# Locating a dipole noise layer from correlations along a 1 µm dot array

A plane of independently fluctuating dipoles produces potential noise that is correlated between quantum dots. The correlation falls with dot separation on a length set by the height of the plane, so correlation data can be inverted for that height.

## 1. The data and the task

Eleven dots lie on a line with pitch $a$ = 100 nm. The end dots, 1 and 11, are $d$ = 1000 nm apart. The noise variable is the electrostatic potential $V_i(t)$ at dot $i$, with its time average subtracted. The energy of an electron in that dot shifts by $-eV_i$, where $e$ is the elementary charge.

All spectral densities are one-sided and are taken at the frequency $f$ = 1 Hz. We write $S_{ii}$ for the auto-spectrum of dot $i$ and $S_{ij}$ for the cross-spectrum of two dots. Their correlation coefficient is

$$
r_{ij}=\frac{2\,\mathrm{Re}\,S_{ij}}{S_{ii}+S_{jj}} . \tag{1}
$$

For equal auto-spectra this is the same as $\mathrm{Re}\,S_{ij}/\sqrt{S_{ii}S_{jj}}$.

The values below were made for this exercise and are rounded as data are. Each row stands for a separate run of $M$ = 20000 independent time segments. The last column is derived in Section 4.

| Quantity | Dots | Separation | Value | Sampling error |
|---|---|---|---|---|
| Auto-spectrum $S$ | 1 | none | 2.25 × 10⁻¹² V²/Hz | 1.6 × 10⁻¹⁴ V²/Hz |
| Correlation $r_a$ | 1, 2 | $a$ = 100 nm | 0.611 | 0.0031 |
| Correlation $r_d$ | 1, 11 | $d$ = 1000 nm | 0.047 | 0.0050 |
| Correlation $r_b$ | 1, 4 | $b$ = 300 nm | 0.133 | 0.0049 |

The task is to infer three parameters, with errors: the height of the dipole layer, its noise strength, and the fraction of the noise that is common to all dots. We fit the first three rows and hold back the fourth to test the fit.

## 2. The model

The results rest on five premises.

1. The dots are point probes in the plane $z=0$. They sit in a uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that fills all space and contains no screening conductors. We assume $\varepsilon_r$ = 12, a round value for a model semiconductor.
2. Point dipoles lie in the infinite plane $z=h>0$ and point along $z$. Their positions form a Poisson distribution with uniform areal density $n$.
3. The moments $p_m(t)$ fluctuate independently of each other and of their positions. Each has zero mean and the same spectral density $S_p(f)$.
4. The potential follows the moments without delay, so electrostatics applies.
5. A further potential $w(t)$, independent of the dipoles, is added equally to every dot. This common-mode noise has spectral density $S_0\ge 0$.

Sections 3 to 8 use spectra averaged over the dipole positions. Section 9 derives the scatter of a single arrangement about that average. Every error is a standard deviation, calculated to first order in the fluctuations.

## 3. Forward problem: from the layer to the correlation

### One dipole

A dipole $p\,\hat{\mathbf z}$ at height $h$ and lateral distance $\rho$ from a dot produces there the potential

$$
V=-\frac{p}{4\pi\varepsilon}\,K_h(\rho),\qquad K_h(\rho)=\frac{h}{(\rho^2+h^2)^{3/2}} . \tag{2}
$$

The sign is negative for $p>0$ because the dot lies below the dipole, nearer its negative end.

### Many dipoles

Let $K_i$ be the kernel $K_h$ evaluated at the lateral distance between dot $i$ and a dipole at $\mathbf R$. Products of different moments average to zero by premise 3. The layer's part of the cross-spectrum is therefore a sum of single-dipole terms,

$$
S^{\mathrm L}_{ij}=\frac{S_p}{(4\pi\varepsilon)^2}\sum_m K_i(\mathbf R_m)\,K_j(\mathbf R_m), \tag{3}
$$

and it is real. Campbell's theorem states that a sum $\sum_m F(\mathbf R_m)$ over Poisson points has mean $n\int F\,d^2R$ and variance $n\int F^2\,d^2R$, provided these integrals converge. The position average of (3) thus requires the overlap $\int K_iK_j\,d^2R$ for two dots a distance $\ell$ apart.

### The overlap integral

Differentiating the Laplace transform $\int_0^\infty e^{-kh}J_0(k\rho)\,dk=(\rho^2+h^2)^{-1/2}$ of the Bessel function $J_0$ with respect to $h$ gives

$$
K_h(\rho)=\int_0^\infty k\,e^{-kh}J_0(k\rho)\,dk=\int\frac{d^2k}{(2\pi)^2}\;2\pi e^{-kh}\,e^{i\mathbf k\cdot\boldsymbol\rho}.
$$

The two-dimensional Fourier transform of $K_h$ is therefore $2\pi e^{-kh}$. Since $K_h$ is even, the overlap is the convolution of $K_h$ with itself. Its transform is $(2\pi)^2e^{-2kh}$, which is $2\pi$ times the transform of the kernel for twice the height:

$$
\int K_iK_j\,d^2R=2\pi K_{2h}(\ell)=\frac{4\pi h}{(\ell^2+4h^2)^{3/2}} . \tag{4}
$$

At $\ell=0$ this equals $\pi/(2h^2)$. Define the layer strength $\Lambda=nS_p$, which has the unit of charge squared per hertz. The averaged auto-spectrum of the layer is then

$$
S_{\mathrm L}=\frac{\Lambda}{32\pi\varepsilon^2h^2}, \tag{5}
$$

and its averaged cross-spectrum is $S_{\mathrm L}\,c(\ell)$, with the correlation coefficient

$$
\boxed{\,c(\ell)=\left[1+\frac{\ell^2}{4h^2}\right]^{-3/2}} \tag{6}
$$

The density, the dipole spectrum and the permittivity have cancelled from (6). For $\ell\gg 2h$ its leading term is $(2h/\ell)^3$. Because $n$ and $S_p$ enter (5) through their product, the averaged spectra determine $\Lambda$ and cannot separate its two factors.

### Adding the common mode

The potential $w(t)$ adds $S_0$ to every auto-spectrum and every cross-spectrum. With the common-mode fraction $\eta=S_0/S$, the model for the data is

$$
S=S_{\mathrm L}+S_0,\qquad r(\ell)=\eta+(1-\eta)\,c(\ell). \tag{7}
$$

The three unknowns are $h$, $\Lambda$ and $\eta$.

## 4. Sampling errors of the data

Each segment yields a Fourier amplitude $X_i$ for each recorded dot, normalised so that $\langle X_iX_j^*\rangle=S_{ij}$. We take these amplitudes to be jointly circular complex Gaussian variables. A power $|X_i|^2$ is then exponentially distributed, with a standard deviation equal to its mean. Averaging $M$ segments gives

$$
\frac{\sigma_S}{S}=\frac{1}{\sqrt M}. \tag{8}
$$

For a pair of dots, form the sum and difference amplitudes $X_\pm=(X_i\pm X_j)/\sqrt2$. They are uncorrelated, because the two auto-spectra are equal and the cross-spectrum is real. Being Gaussian, they are also independent.

Their segment-averaged powers $P_\pm$ have means $S(1\pm r)$ and relative variances $1/M$. The estimate of (1) is

$$
\hat r=\frac{P_+-P_-}{P_++P_-},\qquad\text{so that}\qquad \operatorname{artanh}\hat r=\tfrac12\ln\frac{P_+}{P_-}.
$$

Each of the two logarithms $\ln P_\pm$ has variance $1/M$, so $\operatorname{artanh}\hat r$ has variance $1/(2M)$. Using $\delta r=(1-r^2)\,\delta(\operatorname{artanh}r)$ gives

$$
\sigma_r=\frac{1-r^2}{\sqrt{2M}} . \tag{9}
$$

Equations (8) and (9), evaluated at the data, fill the last column of the table. The four sampling errors are independent because the runs are separate.

## 5. First attempt: the layer alone

If $\eta=0$, a single pair fixes the height. Inverting (6), and using $\partial\ln c/\partial\ln h=3(1-c^{2/3})$ for the error, gives

$$
h=\frac{\ell}{2\sqrt{r^{-2/3}-1}},\qquad \frac{\sigma_h}{h}=\frac{\sigma_r}{3r\,(1-r^{2/3})} . \tag{10}
$$

The neighbouring pair gives $h$ = (80.2 ± 0.5) nm. The end pair gives $h$ = (193 ± 8) nm.

A single layer has to fit both pairs with one height. With the height from the neighbouring pair, (6) predicts an end-to-end correlation of 0.0040. The datum 0.047 lies 8.6 standard deviations above this, counting the sampling errors of both datum and prediction. We therefore reject $\eta=0$ and solve for $\eta$ together with $h$.

## 6. Inversion with the common mode

Write $g(\ell)=1-c(\ell)$. Equation (7) becomes a product,

$$
1-r(\ell)=(1-\eta)\,g(\ell), \tag{11}
$$

and $\eta$ cancels from the ratio for two separations:

$$
Q\equiv\frac{1-r_a}{1-r_d}=\frac{g(a)}{g(d)} . \tag{12}
$$

This is one equation for the one unknown $h$.

### The solution is unique

Put $x=\ell^2/(4h^2)$ and $s=\sqrt{1+x}$, so that $g=1-s^{-3}$. The logarithmic slope of $g$ is

$$
E\equiv\frac{d\ln g}{d\ln x}=\frac{3\,(s^2-1)}{2s^2(s^3-1)}=\frac{3}{2s^2\left[s+1/(s+1)\right]} . \tag{13}
$$

Both $s^2$ and $s+1/(s+1)$ increase with $s$ for $s\ge1$, so $E$ falls as the separation grows. Let $E_a$, $E_b$ and $E_d$ be its values at the three separations. Then $\Delta=E_a-E_d$ is positive at every height.

Since $x\propto h^{-2}$, we have $\partial\ln g/\partial\ln h=-2E$, and hence

$$
\frac{d}{d\ln h}\ln\frac{g(a)}{g(d)}=-2\Delta<0 .
$$

The right side of (12) thus decreases strictly with $h$. It tends to 1 as $h\to0$, where both values of $g$ tend to 1. It tends to $a^2/d^2$ as $h\to\infty$, where $g$ approaches $3x/2$. Equation (12) therefore has one solution if $a^2/d^2<Q<1$, and none otherwise.

With $h$ known, (11) and (5) give the other two parameters:

$$
\eta=1-\frac{1-r_d}{g(d)},\qquad \Lambda=32\pi\varepsilon^2h^2(1-\eta)\,S . \tag{14}
$$

The solution satisfies premise 5 if $\eta\ge0$, which is the condition $r_d\ge c(d)$.

### Values

The data give $Q$ = 0.408, inside the allowed interval. Solving (12) numerically and substituting into (14) yields

- $h$ = 77.5 nm,
- $\eta$ = 0.044,
- $\Lambda/e^2$ = 5.71 × 10⁻⁷ Hz⁻¹.

The height and the common-mode fraction do not depend on the assumed permittivity. The strength scales as $\varepsilon_r^2$ and is a result for the model dielectric.

At this height the layer's own correlation is $c(a)$ = 0.593 between neighbours and $c(d)$ = 0.00359 between the ends. The layer contributes $(1-\eta)c(d)$ to the end-to-end coefficient, which is 7.3 % of $r_d$. The common mode supplies the rest. The end-pair estimate in Section 5 assigned all of $r_d$ to the layer, and because $c$ increases with $h$, it placed the layer too high.

## 7. How the errors carry through

Define the relative changes

$$
y_a=\delta\ln(1-r_a)=-\frac{\delta r_a}{1-r_a},\qquad y_d=\delta\ln(1-r_d)=-\frac{\delta r_d}{1-r_d}.
$$

By (9), their sampling errors are $\sigma_a=(1+r_a)/\sqrt{2M}$ and $\sigma_d=(1+r_d)/\sqrt{2M}$. Taking the logarithm of (11) and varying it at the two separations gives two linear equations:

$$
y_a=\delta\ln(1-\eta)-2E_a\,\delta\ln h,\qquad y_d=\delta\ln(1-\eta)-2E_d\,\delta\ln h .
$$

Their solution is

$$
\delta\ln h=\frac{y_d-y_a}{2\Delta},\qquad \delta\eta=-(1-\eta)\,\frac{E_a\,y_d-E_d\,y_a}{\Delta}. \tag{15}
$$

A larger $r_a$ thus raises the inferred height. A larger $r_d$ lowers it, because more of the neighbour correlation is then assigned to the common mode.

From (14), $\delta\ln\Lambda=\delta\ln S+\delta\ln(1-\eta)+2\,\delta\ln h$. The errors of $h$ and $\eta$ come from the same two data, so we substitute (15) before squaring:

$$
\delta\ln\Lambda=\delta\ln S+\frac{(1+E_a)\,y_d-(1+E_d)\,y_a}{\Delta}. \tag{16}
$$

The variances of the independent terms in (15) and (16) add:

$$
\frac{\sigma_h}{h}=\frac{\sqrt{\sigma_a^2+\sigma_d^2}}{2\Delta},\qquad
\sigma_\eta=\frac{1-\eta}{\Delta}\sqrt{E_a^2\sigma_d^2+E_d^2\sigma_a^2}, \tag{17}
$$

$$
\left(\frac{\sigma_\Lambda}{\Lambda}\right)^2=\frac1M+\frac{(1+E_a)^2\sigma_d^2+(1+E_d)^2\sigma_a^2}{\Delta^2}. \tag{18}
$$

At the solution, $E_a$ = 0.643, $E_d$ = 0.00528 and $\Delta$ = 0.638. The sampling errors are $\sigma_h$ = 0.58 nm, $\sigma_\eta$ = 0.0050 and $\sigma_\Lambda/\Lambda$ = 2.0 %. The neighbouring pair contributes less than a thousandth of the variance of $\eta$, so the end pair sets the precision of the common-mode fraction.

### Consequences for the choice of pairs

By (17), the relative error of the height is proportional to $1/\Delta$. By (13), $E$ tends to 1 for $\ell\ll2h$ and to 0 for $\ell\gg2h$. Two separations on the same side, both far from $2h$, make $\Delta$ small and amplify this error. Our pairs satisfy $a<2h<d$.

The error of the inferred layer correlation at the ends is $3c(1-c^{2/3})\,\sigma_h/h$ with $c=c(d)$, or 7.9 × 10⁻⁵. The inferred $c(d)$ is itself smaller than the sampling error of $r_d$, so its value rests on the neighbouring pair and on the form of (6).

To see the layer directly in the end pair at three standard deviations, with the common mode removed, (9) requires $M=9(1-c^2)^2/(2c^2)$. That is 3.5 × 10⁵ segments.

An error in the length scale carries through separately. Equation (11) depends on lengths through $\ell/h$. Multiplying all separations by one factor multiplies $h$ by that factor and $\Lambda$ by its square, and leaves $\eta$ unchanged.

## 8. Test with the withheld pair

Three parameters fitted to three data leave no residual, so the test of the model comes from the fourth row. Varying (11) at separation $b$ and inserting (15) gives the error of the prediction:

$$
\delta\ln\left[1-r(b)\right]=\frac{(E_a-E_b)\,y_d+(E_b-E_d)\,y_a}{\Delta}. \tag{19}
$$

With $E_b$ = 0.127, equations (7) and (19) predict $r(b)$ = 0.136 ± 0.004. The datum is 0.133 ± 0.005. They differ by 0.5 of their combined standard deviation, so the model passes this test. The layer alone, with the height from the neighbouring pair in Section 5, would give 0.105.

The separation $\ell$ is varied in the figure, which compares the data with $r(\ell)$ from (7) at fixed $h$ = 77.5 nm and $\eta$ = 0.044, and with the layer alone at the two heights of Section 5, 80.2 nm and 193 nm. Each curve for the layer alone passes through the pair that fixed its height and misses the other two. The curve with the common mode passes through both fitted pairs, agrees with the withheld pair, and levels off towards $\eta$ at large separation.

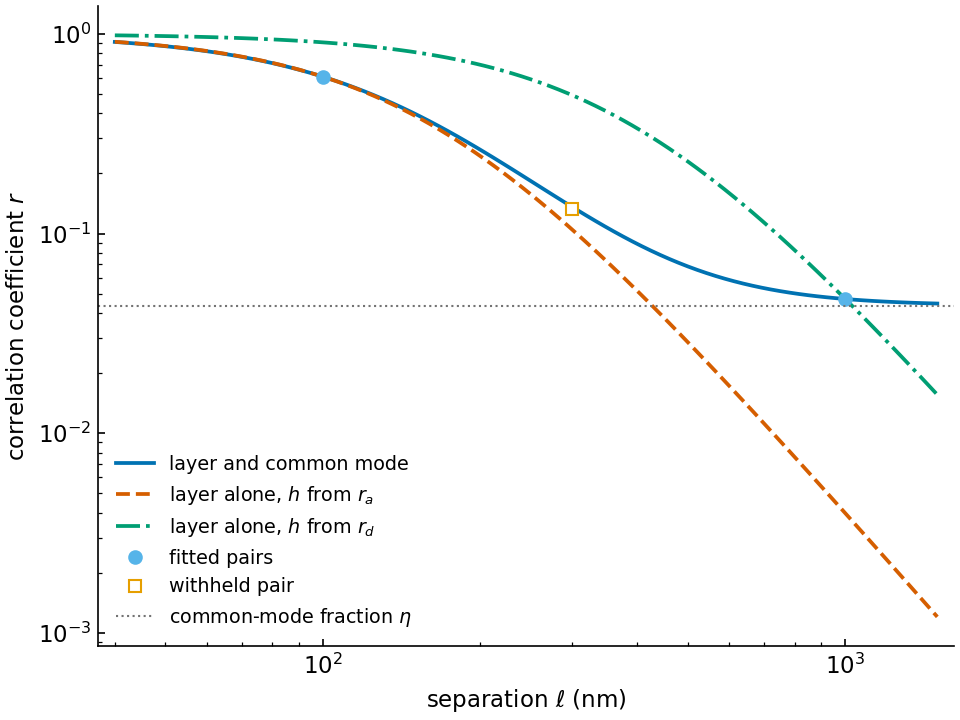

## 9. One device has one arrangement of dipoles

The dipole positions stay fixed during all runs. The sums (3) therefore differ from their position averages by amounts that do not decrease with $M$. The variance part of Campbell's theorem gives their size.

### Scatter of the auto-spectrum

Radial integration gives $\int K_i^4\,d^2R=\pi/(5h^6)$. Together with $\int K_i^2\,d^2R=\pi/(2h^2)$, this fixes the relative variance of the layer's auto-spectrum:

$$
\nu^2=\frac{\int K_i^4\,d^2R}{n\left(\int K_i^2\,d^2R\right)^2}=\frac{4}{5\pi nh^2}. \tag{20}
$$

The relative scatter of $S$ is $(1-\eta)\nu$, and the first-order treatment requires $\nu\ll1$. The fit does not supply $n$, so we assume a model density $n$ = 1.0 × 10¹² cm⁻². It gives $\nu$ = 0.065.

### Scatter of a correlation coefficient

Varying (1) gives $S\,\delta r=\delta S_{ij}-\tfrac r2(\delta S_{ii}+\delta S_{jj})$. This is the fluctuation of a sum over dipoles, each with a weight proportional to

$$
F=K_iK_j-\tfrac r2\left(K_i^2+K_j^2\right).
$$

The integral of $F^2$ contains overlaps of four kernels. We normalise them as $I_{jk}=(5h^6/\pi)\int K_1^{\,j}K_2^{\,k}\,d^2R$, where 1 and 2 label the members of the pair and the powers obey $j+k=4$. Symmetry gives $I_{13}=I_{31}$ and $I_{40}=I_{04}=1$. Expanding $F^2$ and applying Campbell's theorem yields the position variance

$$
\tau_r^2=(1-\eta)^2\,\nu^2\left[\left(1+\tfrac{r^2}{2}\right)I_{22}-2r\,I_{31}+\tfrac{r^2}{2}\right]. \tag{21}
$$

To evaluate the overlaps, use Feynman's formula for positive $U$, $W$, $\alpha$ and $\beta$, with $B$ the beta function:

$$
U^{-\alpha}W^{-\beta}=\frac{1}{B(\alpha,\beta)}\int_0^1\frac{t^{\alpha-1}(1-t)^{\beta-1}\,dt}{[tU+(1-t)W]^{\alpha+\beta}} .
$$

Take $U$ and $W$ as the squared distances from the dipole to the two dots, with $\alpha=3j/2$ and $\beta=3k/2$, so that $\alpha+\beta=6$. A shift of the lateral origin turns the bracket into $R^2+h^2+t(1-t)\ell^2$. Integration over the plane then leaves

$$
I_{jk}=\frac{1}{B(\alpha,\beta)}\int_0^1\frac{t^{\alpha-1}(1-t)^{\beta-1}\,dt}{\left[1+t(1-t)\,\ell^2/h^2\right]^5}. \tag{22}
$$

Numerical evaluation gives $\tau_r$ = 0.0104 for the neighbouring pair, which exceeds its sampling error. For the end pair it gives $\tau_r$ = 0.0020, which is below the sampling error.

### Effect on the parameters

These deviations pass through (15) and (16) with standard deviations $\tau_r/(1-r)$ for $y_a$ and $y_d$, and $(1-\eta)\nu$ for $\delta\ln S$. All three arise from the same dipoles, so we allow for any correlation between them. By the Cauchy–Schwarz inequality, the standard deviation of a sum is at most the sum of the standard deviations of its terms. For two terms it is also at least their absolute difference.

For the height, these bounds put the position scatter between 1.5 nm and 1.8 nm. The table collects the inferred parameters and both kinds of error.

| Parameter | Inferred value | Sampling error | Position scatter at the assumed $n$, upper bound |
|---|---|---|---|
| Height $h$ | 77.5 nm | 0.6 nm | 1.8 nm |
| Common-mode fraction $\eta$ | 0.044 | 0.005 | 0.002 |
| Strength $\Lambda/e^2$ | 5.71 × 10⁻⁷ Hz⁻¹ | 2.0 % | 11 % |

To first order the sampling error has zero mean for each arrangement, so the two variances add. With the upper bound for the position scatter, $\eta$ remains more than seven standard deviations above zero.

For the height, even the lower bound on the position scatter exceeds the sampling error. At the assumed density, longer runs therefore cannot bring the error of $h$ below 1.5 nm. By (20) and (21) this limit scales as $n^{-1/2}$, and the upper bound falls to the present sampling error at $n$ = 9.0 × 10¹² cm⁻².